## Salt expansion ratio and inferred etch depth

A vapour of HF and NH$_3$ converts SiO$_2$ into solid ammonium fluorosilicate, (NH$_4$)$_2$SiF$_6$, and heating then removes the salt. Between the two steps the salt lies on the remaining oxide, and its thickness or the height of its surface can be turned into the depth of oxide consumed. The conversion factor follows from counting formula units in a column of fixed area. It depends on the density of the oxide, so a low-density deposited film needs its own factor.

### Premises and conventions

1. The surface is flat and laterally uniform. Film and salt cover the same area $A$, and the salt expands along the surface normal alone.
2. The film has the composition SiO$_2$. Its density $\rho_f$ is its mass divided by its outer volume, so any pores are included in the volume. The salt density $\rho_s$ is defined in the same way.
3. Conversion is complete down to a sharp front. Below the front the oxide is unchanged, with no salt in its pores.
4. Each mole of film consumed gives $q$ moles of salt. By-products leave as gas, and no salt leaves before the reading.
5. The density $\rho_s$ is the same throughout the salt and does not change after the salt has formed.
6. The substrate is fixed, and the film is thicker than the depth consumed.

The coordinate $z$ points out of the surface, with $z=0$ at the original oxide surface. After conversion the front is at $z=-d$ and the top of the salt is at $z=s$. Thus $d$ is the oxide depth consumed, $s$ is the net surface rise, and the salt thickness is

$$h=s+d. \tag{1}$$

A negative $s$ means that the surface has sunk.

The overall reaction is taken to be

$$\mathrm{SiO_2+6\,HF+2\,NH_3\longrightarrow(NH_4)_2SiF_6+2\,H_2O}. \tag{2}$$

Each side contains one Si, two O, twelve H, six F and two N atoms. One formula unit of oxide gives one of salt, so $q=1$ if all the consumed silicon enters the salt. If a part of the silicon leaves as a volatile product instead, $q<1$. The derivation keeps $q$ general.

### Balance in a column

Let $M_f$ and $M_s$ be the molar masses of SiO$_2$ and of the salt. For a uniform film, the consumed oxide has volume $Ad$ and mass $\rho_fAd$. The number of moles consumed is therefore

$$N_f=\frac{\rho_f A d}{M_f}. \tag{3}$$

The salt has volume $Ah$, and the number of moles in it is

$$N_s=\frac{\rho_s A h}{M_s}. \tag{4}$$

Premise 4 requires $N_s=qN_f$. Inserting (3) and (4) gives

$$\frac{\rho_s A h}{M_s}=q\,\frac{\rho_f A d}{M_f}. \tag{5}$$

The area cancels because it is the same for both layers. Solving for $h/d$ gives the **salt expansion ratio**

$$\boxed{\;\alpha\equiv\frac{h}{d}=q\,\frac{M_s/\rho_s}{M_f/\rho_f}=q\,\frac{M_s\,\rho_f}{M_f\,\rho_s}\;} \tag{6}$$

The quantities $M_s/\rho_s$ and $M_f/\rho_f$ are the molar volumes of the two layers. The ratio of thicknesses equals the ratio of volumes because no expansion occurs along the surface.

Equation (1) now gives the net surface rise:

$$s=h-d=(\alpha-1)\,d. \tag{7}$$

The subtraction of 1 accounts for the space vacated by the oxide. If $\alpha>1$, the salt fills the depth $d$ below the original surface, and the remainder stands above it.

The surface rises if $\alpha>1$. By (6) this is the condition

$$\rho_f>\rho_f^{*},\qquad \rho_f^{*}=\frac{\rho_s M_f}{qM_s}. \tag{8}$$

At $\rho_f=\rho_f^{*}$ the salt exactly fills the vacated space. The rise is then zero for every depth, and a height reading carries no information about $d$. Below $\rho_f^{*}$ the surface sinks although salt is being formed.

### From a reading to the etch depth

Suppose that the removal step takes away all of the salt and none of the remaining oxide. The exposed surface then lies at $z=-d$, so $d$ is also the etch depth of the complete cycle. The drop in height during removal is from $z=s$ to $z=-d$. It equals $h=\alpha d$, not $d$.

A third possible reading is the gain in mass per area on conversion, $\Delta m$. The salt adds $\rho_sh$ and the consumed oxide subtracts $\rho_fd$. From (5), $\rho_sh=q(M_s/M_f)\rho_fd$, and hence

$$\Delta m=\rho_s h-\rho_f d=\rho_f d\left(q\,\frac{M_s}{M_f}-1\right). \tag{9}$$

The salt density has dropped out, because a mass reading does not depend on how much space the salt occupies.

Solving each relation for $d$ gives the following inversions.

| Reading | Etch depth | Condition for inversion |
|---|---|---|
| Salt thickness $h$, or drop on removal | $d=h/\alpha$ | $\alpha>0$ |
| Surface rise $s$ | $d=s/(\alpha-1)$ | $\alpha\ne1$ |
| Areal mass gain $\Delta m$ | $d=\Delta m/[\rho_f(qM_s/M_f-1)]$ | $qM_s\ne M_f$ |
| Both $h$ and $s$ | $d=h-s$ | none beyond the premises |

The last row needs no density. It also yields the expansion ratio from the two readings, $\alpha=h/(h-s)$. If $\rho_s$ and $q$ are known, (6) then gives the film density,

$$\rho_f=\frac{h}{h-s}\,\frac{\rho_sM_f}{qM_s}. \tag{10}$$

### Low-density oxide and the same salt

Let a dense reference oxide have density $\rho_D$ and expansion ratio $\alpha_D$. Define the relative density of the deposited film as $p=\rho_f/\rho_D$. Both oxides have the same $M_f$, and they form the same salt with the same $M_s$, $\rho_s$ and $q$. Dividing (6) for the deposited film by (6) for the reference leaves

$$\alpha=p\,\alpha_D. \tag{11}$$

A film with $p<1$ contains fewer formula units in each unit of depth. It therefore produces a thinner salt layer for the same depth consumed. Conversely, a given salt thickness implies a greater etch depth, by the factor $1/p$.

This determines the error made when $\alpha_D$ is applied to the low-density film. From a thickness reading, the apparent depth is

$$d_h=\frac{h}{\alpha_D}=\frac{p\,\alpha_D\,d}{\alpha_D}=p\,d. \tag{12}$$

This $d_h$ has a definite meaning: it is the thickness of dense oxide that contains the same number of formula units as the consumed film.

From a rise reading with $\alpha_D>1$, the apparent depth is instead

$$d_s=\frac{s}{\alpha_D-1}=\frac{p\,\alpha_D-1}{\alpha_D-1}\,d. \tag{13}$$

To compare the two errors, subtract the relative apparent depths:

$$\frac{d_h}{d}-\frac{d_s}{d}
=\frac{p(\alpha_D-1)-(p\,\alpha_D-1)}{\alpha_D-1}
=\frac{1-p}{\alpha_D-1}. \tag{14}$$

For $p<1$ the right-hand side is positive. Hence $d_s<d_h<d$: both readings underestimate the depth, and the rise reading does so more strongly.

The same effect appears for small errors in the densities. At fixed $s$, differentiating $d=s/(\alpha-1)$ gives

$$\frac{\alpha}{d}\frac{\partial d}{\partial\alpha}
=\frac{\alpha(\alpha-1)}{s}\left[-\frac{s}{(\alpha-1)^2}\right]
=-\frac{\alpha}{\alpha-1}. \tag{15}$$

Since $\alpha$ is proportional to $\rho_f$ and inversely proportional to $\rho_s$, the logarithmic sensitivities are

$$\left(\frac{\partial\ln d}{\partial\ln\rho_f}\right)_s=-\frac{\alpha}{\alpha-1},\qquad
\left(\frac{\partial\ln d}{\partial\ln\rho_s}\right)_s=+\frac{\alpha}{\alpha-1}. \tag{16}$$

At fixed $h$, where $d=h/\alpha$, the corresponding values are $-1$ and $+1$. For $\alpha>1$ the factor $\alpha/(\alpha-1)$ exceeds 1, so the rise reading amplifies a relative density error.

### A film whose density varies with depth

Let $x$ be the depth below the original surface, and let the film density be $\rho_f(x)$. When the front advances from $x$ to $x+dx$, the argument leading to (6) applies to this thin slice. Its salt has thickness $\alpha(x)\,dx$, where

$$\alpha(x)=q\,\frac{M_s\,\rho_f(x)}{M_f\,\rho_s}. \tag{17}$$

By premise 5 the salt formed earlier keeps its thickness. The contributions add, giving

$$h=\int_0^d\alpha(x)\,dx,\qquad
s=\int_0^d[\alpha(x)-1]\,dx. \tag{18}$$

The time taken by the front does not enter. For any front position $d(t)$ that starts at zero and advances, $dh/dt=\alpha(d)\,dd/dt$, and a change of variable from $t$ to $x=d(t)$ returns (18). The relation between salt thickness and depth is thus independent of the rate law under the stated premises.

For a linear density profile, write $\alpha(x)=\alpha_0+bx$. Equation (18) becomes

$$h=\alpha_0d+\tfrac12bd^2. \tag{19}$$

Squaring the expansion ratio at the front gives

$$(\alpha_0+bd)^2=\alpha_0^2+2b\left(\alpha_0d+\tfrac12bd^2\right)=\alpha_0^2+2bh. \tag{20}$$

The ratio at the front is positive because the density is positive, so the positive square root applies: $\alpha_0+bd=\sqrt{\alpha_0^2+2bh}$. Solving for $d$ and multiplying numerator and denominator by $\sqrt{\alpha_0^2+2bh}+\alpha_0$ gives

$$d=\frac{2h}{\alpha_0+\sqrt{\alpha_0^2+2bh}}. \tag{21}$$

This form includes the uniform film: at $b=0$ it reduces to $d=h/\alpha_0$. If $\alpha(x)>1$ throughout the consumed film, the same steps with $\alpha_0$ replaced by $\alpha_0-1$ and $h$ by $s$ give the inversion of a rise reading.

### Numerical illustration: a low-density deposited oxide

Consider a uniform model film of deposited SiO$_2$ with initial thickness 40 nm. Its assumed density is 1.8 g cm$^{-3}$. The salt has an assumed density of 2.0 g cm$^{-3}$, and the dense reference oxide has an assumed density of 2.2 g cm$^{-3}$. All consumed silicon is assumed to enter the salt, so $q$ = 1. A made-up height reading after conversion gives a surface rise $s$ = 9.0 nm.

**Formula masses.** The atomic masses used are 1.008 amu for H, 14.007 amu for N, 15.999 amu for O, 18.998 amu for F and 28.085 amu for Si. Summing over each formula unit gives 60.083 amu for SiO$_2$ and 178.15 amu for (NH$_4$)$_2$SiF$_6$. The ratio of formula masses equals the ratio of molar masses required in (6).

**Expansion ratio.** The molar volumes are 33.4 cm$^3$ mol$^{-1}$ for the deposited oxide and 89.1 cm$^3$ mol$^{-1}$ for the salt. Their ratio is

$\alpha$ = 2.67.

For the dense reference the same formula gives $\alpha_D$ = 3.26. The relative density is $p$ = 0.818, and $p\,\alpha_D$ reproduces $\alpha$, as (11) requires. The density at which the surface would neither rise nor sink is $\rho_f^{*}$ = 0.675 g cm$^{-3}$. The model film is denser than this, in agreement with the positive rise.

**Etch depth.** Equation (7) gives

$d=s/(\alpha-1)$ = 5.39 nm.

The salt thickness is $h=\alpha d$ = 14.4 nm. The consumed depth is smaller than the initial film thickness, so premise 6 is met. By (9), the areal mass gain that accompanies this conversion is 0.0191 g m$^{-2}$.

**Effect of using the wrong density.** The table compares the depth found with the film's own expansion ratio with the depths found from $\alpha_D$.

| Reading and ratio used | Inferred depth (nm) | Underestimate (%) |
|---|---|---|
| Rise $s$, film ratio $\alpha$ | 5.39 | 0 |
| Thickness $h$, dense ratio $\alpha_D$ | 4.41 | 18.2 |
| Rise $s$, dense ratio $\alpha_D$ | 3.98 | 26.2 |

The order of the three depths is the one derived from (14). The sensitivity factor $\alpha/(\alpha-1)$ is 1.60: to first order, an increase of 1 % in the film density used in the calculation lowers the depth inferred from the rise by 1.60 %.

How strongly does the inferred etch depth depend on the film density used in the calculation? The plot shows this for the two readings of the model film, held fixed at $s$ = 9.0 nm and $h$ = 14.4 nm, with $\rho_s$ = 2.0 g cm$^{-3}$ and $q$ = 1. The curves cross at the film's own density, and the rise curve is the steeper one: it lies lower at the density of the dense reference and climbs faster towards low densities.

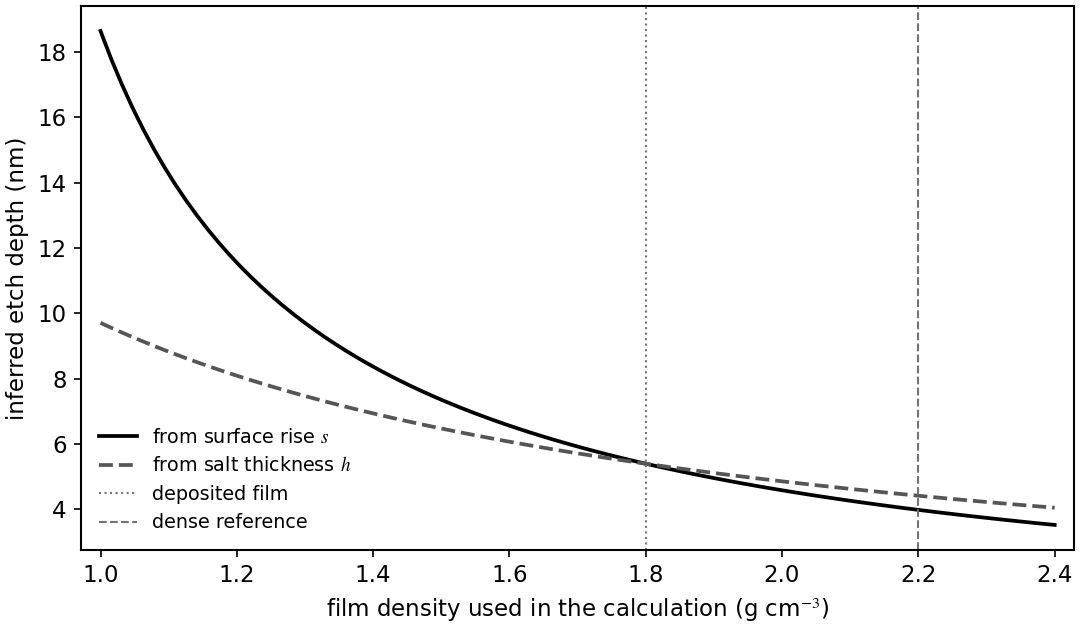

For this model film, the inferred etch depth is therefore **5.39 nm**, obtained from a surface rise of 9.0 nm and the expansion ratio 2.67 of the low-density oxide.